Random-number yield of an SRAM power-up array

In the limit of noise much smaller than mismatch, the mean min-entropy that power-up noise gives an SRAM array, for an observer who knows the mismatch of every cell, is proportional to the ratio of noise to mismatch. The derivation below finds the constant of proportionality, bounds the error of the law, and turns it into an array size for a seed of given length.

1. Premises and conventions

Each cell is modelled by one decision variable at power-up,

X = M + W.

The cell settles to 1 if X > 0 and to 0 if X < 0. The mismatch M is the built-in imbalance between the two halves of the cell, and W is the noise at the moment of decision. Both are referred to the same node and carry the same unit, for example mV. The premises are:

(a) M is Gaussian with mean zero and standard deviation Sm. It is drawn once, at manufacture, independently for each cell.
(b) W is Gaussian with mean zero and standard deviation Sn. It is drawn afresh at each power-up, independently for each cell, and independently of all mismatches.
(c) The observer against whom the randomness is counted knows the mismatch of every cell, but not the noise.

The ratio r = Sn/Sm is the parameter of the problem. Logarithms written log2 give bits, and ln is the natural logarithm. The standard Gaussian density, its cumulative distribution and its upper tail are

φ(x) = exp(−x²/2)/√(2π),
Φ(x) = ∫ φ(t) dt from −∞ to x,
Q(x) = 1 − Φ(x).

The min-entropy of a random outcome is −log2 of the probability of its most likely value. It measures how well the best single guess does: a min-entropy of K bit means that this guess succeeds with probability 2^−K.

2. One cell with fixed mismatch

For a given M the cell powers up to 1 when W > −M. Since W/Sn is a standard Gaussian variable,

P(1 | M) = Φ(M/Sn), P(0 | M) = Φ(−M/Sn).

The larger of the two probabilities is Φ(|M|/Sn), because Φ increases with its argument. With x = |M|/Sn, the min-entropy of the cell given its mismatch is therefore

h(x) = −log2 Φ(x) = −log2[1 − Q(x)], x ≥ 0.

A perfectly balanced cell has x = 0 and Φ(0) = 1/2, so it gives 1 bit. As x grows, Φ(x) tends to 1 and h(x) tends to 0.

Premise (c) matters here. Averaged over the symmetric distribution of M, the probability of a 1 is 1/2, so an observer who knows nothing of the mismatch sees a fair bit in each cell. That apparent full bit comes largely from the fixed pattern when r is small, and the pattern does not change at the next power-up. The conditional quantity h counts the part renewed by noise.

3. From one cell to an array

Fix the mismatches of N cells. By premise (b) the power-up bits are then independent, so the probability of a complete pattern is the product of the cell probabilities. This product is largest when each factor is largest. The most likely pattern thus has probability Φ(x1) Φ(x2) … Φ(xN), and its negative logarithm is

S = h(x1) + h(x2) + … + h(xN).

The min-entropy of the array, given its mismatches, is the sum of the cell values. Over the population of manufactured arrays, S is a random variable with mean Nμ, where μ is the mean of h over the mismatch distribution.

4. The mean as an integral

The density of M is exp(−M²/(2Sm²))/(√(2π) Sm). Both signs of M give the same h, so

μ = 2 ∫ h(M/Sn) exp(−M²/(2Sm²))/(√(2π) Sm) dM, from 0 to ∞.

Substitute M = Sn x, so that dM = Sn dx and M²/Sm² = r²x²:

μ(r) = √(2/π) r ∫ exp(−r²x²/2) h(x) dx, from 0 to ∞.

This holds for any r > 0 under the premises. The factor r in front is the ratio of the two widths. The exponential describes how the density of mismatches falls away from its centre.

5. Mismatch much larger than noise

For small r the exponential stays close to 1 over the range in which h is appreciable. Replacing it by 1 gives the linear law

μ ≈ C1 r, C1 = √(2/π) ∫ h(x) dx, from 0 to ∞.

To justify the step, two facts are needed: the integral must converge, and the error must vanish faster than r.

A bound on h supplies both. For x ≥ 0 the tail q = Q(x) lies between 0 and 1/2. The function −ln(1 − q) is convex, equals 0 at q = 0 and equals ln 2 at q = 1/2. It therefore lies below the chord 2q ln 2. It also lies above its tangent at the origin, which is q. Division by ln 2 gives

Q(x)/ln 2 ≤ h(x) ≤ 2Q(x).

Integration by parts, with dQ/dx = −φ, gives the two moments of Q that are required:

∫ Q dx = ∫ x φ dx = 1/√(2π),
∫ x² Q dx = (1/3) ∫ x³ φ dx = 2/(3√(2π)),

each from 0 to ∞. The boundary terms vanish because Q falls faster than any power of x grows. The first moment and the upper bound on h show that C1 is finite.

For the error, use 0 ≤ 1 − exp(−y) ≤ y for y ≥ 0, with y = r²x²/2. Then

0 ≤ C1 r − μ ≤ √(2/π) (r³/2) ∫ x² h dx ≤ √(2/π) r³ ∫ x² Q dx = 2r³/(3π).

The linear law is thus an upper bound on the mean, and the mean is enclosed by

C1 r − 2r³/(3π) ≤ μ ≤ C1 r.

The lower bound on h gives C1 ≥ 1/(π ln 2). Dividing the error by C1 r shows that the relative error of the linear law is at most (2 ln 2/3) r². It vanishes as r tends to 0, which completes the justification.

6. The value of the constant

The constant can be enclosed by hand before it is evaluated numerically. Write

−ln(1 − q) = q + a(q) q², a(q) = 1/2 + q/3 + q²/4 + …

The coefficient a(q) increases with q. At q = 0 it is 1/2. At q = 1/2 it equals 4(ln 2 − 1/2) = 4 ln 2 − 2. Over the whole range of integration it lies between these two values.

The integral of Q² follows by parts. First,

∫ Q² dx = 2 ∫ x φ Q dx.

Since xφ = −dφ/dx, a second integration by parts gives

∫ x φ Q dx = φ(0) Q(0) − ∫ φ² dx = 1/(2√(2π)) − 1/(4√π).

Hence

∫ Q² dx = 1/√(2π) − 1/(2√π) = (√2 − 1)/(2√π).

Insert this and the integral of Q into the definition of C1. For a constant coefficient a the result is

B(a) = [1 + a(2 − √2)/2]/(π ln 2),

and the enclosure is B(1/2) ≤ C1 ≤ B(4 ln 2 − 2). Its ends are 0.526 and 0.563. Numerical integration of h gives

C1 = 0.5497.

To two figures, the mean min-entropy per cell is therefore

μ ≈ 0.55 Sn/Sm bit, for Sn much smaller than Sm.

The ratio r = Sn/Sm runs from 0 to 1 in the plot of the mean min-entropy per cell, which shows the full integral of section 4 between the linear law and the lower bound of section 5. The three curves merge at small r and separate as r grows. At r = 1 the full integral gives 0.44 bit, against 0.55 bit from the linear law.

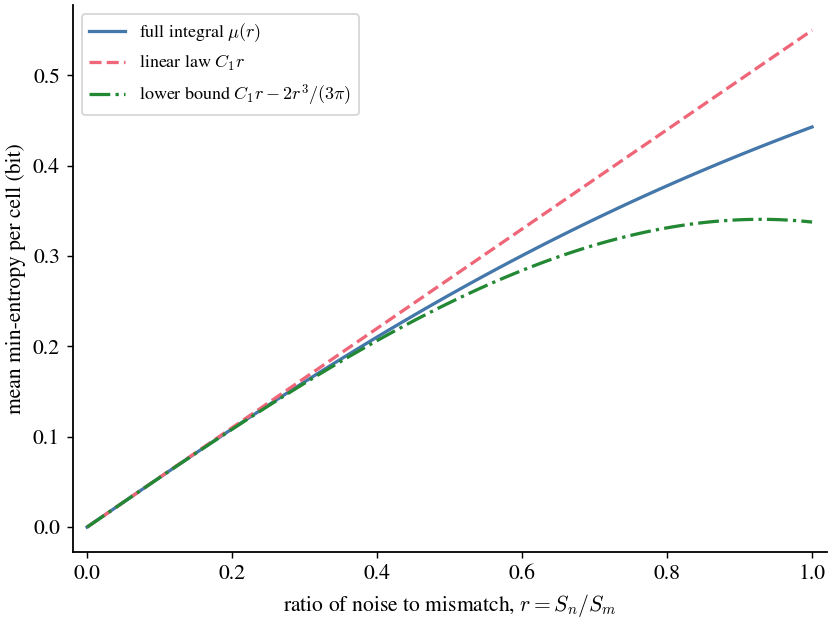

7. Which cells supply the entropy

In the limit of small r the integrand of C1 shows how the yield is distributed over mismatch. The range |M| ≤ 2Sn supplies 98.2% of the integral. The fraction of cells in that range is the Gaussian probability

P(|M| ≤ 2Sn) = erf(√2 r),

which is proportional to r for small r. This is the origin of the linear law: the width of the productive range is set by the noise, while the density of cells within it is set by the mismatch. Doubling Sm at constant Sn halves the density at the centre, and so halves the yield in the linear regime.

8. Allowing for differences between arrays

Setting Nμ = K makes the average array hold K bit. It does not ensure that a particular array does, because S varies with the drawn mismatches. A size with a stated risk follows from a tail bound.

Let m2 be the mean of h². The argument of section 4, with h² in place of h and the exponential bounded by 1, gives

m2 ≤ V, V = C2 r, C2 = √(2/π) ∫ h(x)² dx, from 0 to ∞.

Here C2 = 0.304. Also let μL = C1 r − 2r³/(3π) be the lower bound on the mean from section 5. It is positive for r ≤ 1, since C1 ≥ 1/(π ln 2) > 2/(3π).

For y ≥ 0,

exp(−y) ≤ 1 − y + y²/2.

Both sides are 1 at y = 0. The right side minus the left side has derivative y − 1 + exp(−y), which is not negative, so the inequality holds. Put y = λh with λ > 0 and average over the mismatch:

⟨exp(−λh)⟩ ≤ 1 − λμ + λ²m2/2 ≤ exp(−λμL + λ²V/2).

The last step uses 1 + z ≤ exp(z) and the bounds on μ and m2. The cells are independent, so the average of exp(−λS) is the N-th power of this. If S ≤ K, then exp(−λS) ≥ exp(−λK). Markov's inequality gives

P(S ≤ K) ≤ exp(λK − NλμL + Nλ²V/2).

For NμL > K the exponent is smallest at λ = (NμL − K)/(NV), and

P(S ≤ K) ≤ exp[−(NμL − K)²/(2NV)].

Require the right side to be at most δ, the accepted fraction of arrays that fall short. With b = √[2 ln(1/δ) V] the condition is

μL N − b√N − K ≥ 0.

This is a quadratic in √N. Its positive root gives

N ≥ {[b/2 + √(b²/4 + μL K)]/μL}².

Every larger N also satisfies the condition, since the quadratic increases beyond its positive root. The term b is the allowance for variation: with b = 0 the formula returns N = K/μL.

9. From the raw pattern to a seed

The raw pattern has N bits, most of them predictable to the observer when r is small. A shorter seed is obtained by hashing it. Let the hash function be drawn uniformly from a universal family with outputs of m bits, independently of mismatch and noise. The function may be public. The leftover hash lemma states that, if the min-entropy of the input is at least K, the output together with the choice of function lies within statistical distance

ε = (1/2) 2^((m − K)/2)

of uniform output that is independent of this choice. To reach ε = 2^−t, solve for K:

K = m + 2t − 2.

Two requirements must therefore be kept apart. K = m means that the raw pattern holds as much min-entropy as the seed has bits. K = m + 2t − 2 means that the hashed seed is guaranteed by the lemma to be uniform to within 2^−t.

10. Reading the ratio from two power-ups

The parameter r leaves a signature that can be counted. Power up the same array twice, with independent noise W1 and W2. The decision variables of one cell are M + W1 and M + W2. Each has variance Sm² + Sn², and their covariance is Sm². Their correlation coefficient is

ρ = Sm²/(Sm² + Sn²) = 1/(1 + r²).

After division by their common standard deviation, the two variables can be written as projections of an isotropic Gaussian vector in a plane onto two unit vectors at an angle θ, where cos θ = ρ. The projections differ in sign when the direction of the vector falls in one of two opposite wedges, each of angle θ. Out of the full angle 2π this gives the expected fraction of cells that differ,

D = 2θ/(2π) = arccos[1/(1 + r²)]/π.

Inversion gives the ratio:

r = √[1/cos(πD) − 1], 0 ≤ D < 1/2.

For small r, 1 − cos θ = r²/(1 + r²) implies θ ≈ √2 r, so D ≈ √2 r/π. Combining this with the linear law gives μ ≈ (πC1/√2) D. The yield is then 1.22 bit per differing cell, in the limit of small r.

11. Numerical illustration

Consider a model array with Sn/Sm = 0.05, from which a seed of m = 256 bits is wanted. The accepted fraction of arrays that fall short is set at δ = 10⁻⁶, and the required distance from uniformity at 2^−t with t = 64.

Yield per cell. The linear law gives C1 r = 0.02748 bit. The full integral of section 4 gives μ = 0.02746 bit. Cells with |M| ≤ 2Sn make up 7.97% of the array and supply 98.2% of its mean min-entropy. Two power-ups of the array are expected to differ in 2.25% of the cells.

Size on average. For the mean min-entropy to reach K = 256 bit, the full integral requires

N = K/μ, rounded up to 9322 cells.

At this size the standard deviation of S between arrays is √[N(m2 − μ²)] = 11.6 bit, so the mean alone gives no assurance for a single array.

Size with assurance. Keeping K = 256 bit and applying the bound of section 8 gives

N = 11898 cells.

At most a fraction δ of such arrays hold 256 bit or less.

Size for the hashed seed. The lemma requires K = m + 2t − 2 = 382 bit. The same bound then gives

N = 16989 cells.

Thus 9322 cells supply 256 bit of min-entropy on average, while 16989 cells suffice for a hashed 256-bit seed with the stated uniformity in all but a fraction δ of the arrays.